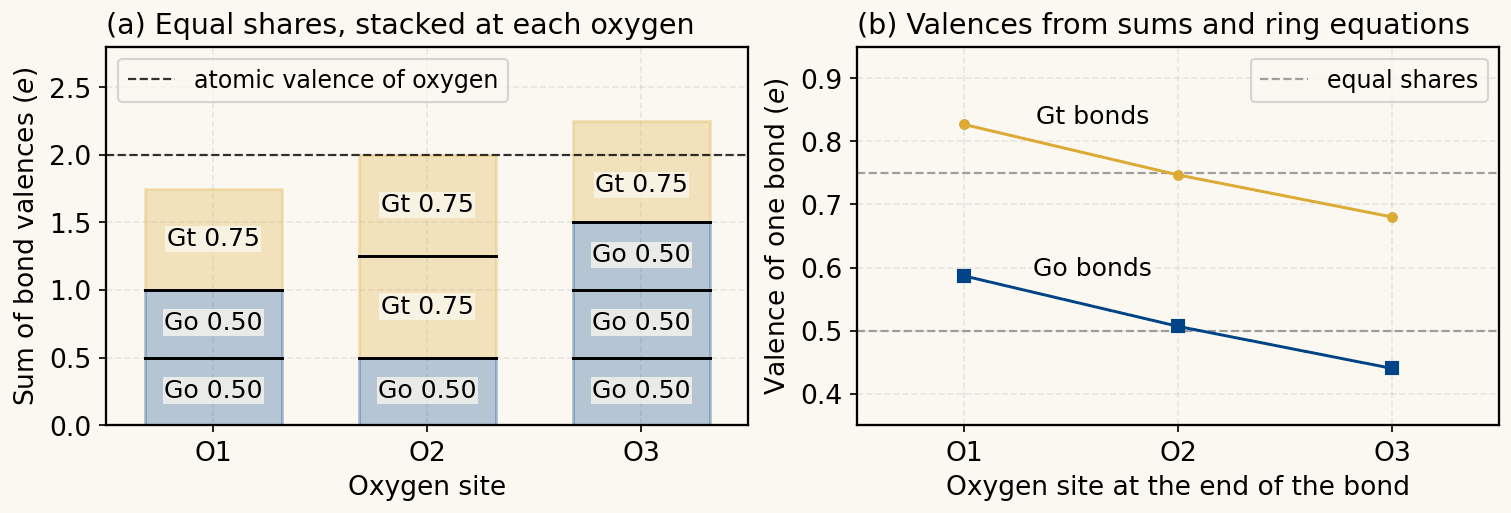

Many of us expect a regular GaO₄ tetrahedron to be the natural target, with any unevenness put down to packing. In β-Ga₂O₃, that regularity has a price. In panel (a), each gallium, tetrahedral (Gt) or octahedral (Go), shares its valence of 3 equally, leaving O1 short and O3 over. Keep the Gt bonds equal, and the Go bonds must make the whole correction: 0.625 $e$ to O1, 0.417 $e$ to O3.

Panel (b) adds a rule: signed valences cancel round every closed ring of bonds. This gives the most even sharing overall (least sum of squares), and the yellow line falls by about 0.15 $e$.

**Next step:** refined structures fit neither pattern exactly, so impose each in density-functional theory. Fix the Gt–O lengths, first all equal, then with O1 0.07 Å closer than O3 and O2 midway, at the same mean. Relax everything else.

With the rough rule $R=R_0-B\ln s$ ($R$ length, $s$ valence in $e$, $R_0$ a constant, $B=0.37$ Å), the regular tetrahedron should widen the mean Go–O3 minus Go–O1 gap by

$$0.37\ln\frac{0.625/0.417}{0.587/0.440}\approx0.04\ \text{Å}.$$

- **If it does,** compare the energies: which pattern costs less?
- **If not,** add spatial fit and ion repulsion, which the model omits.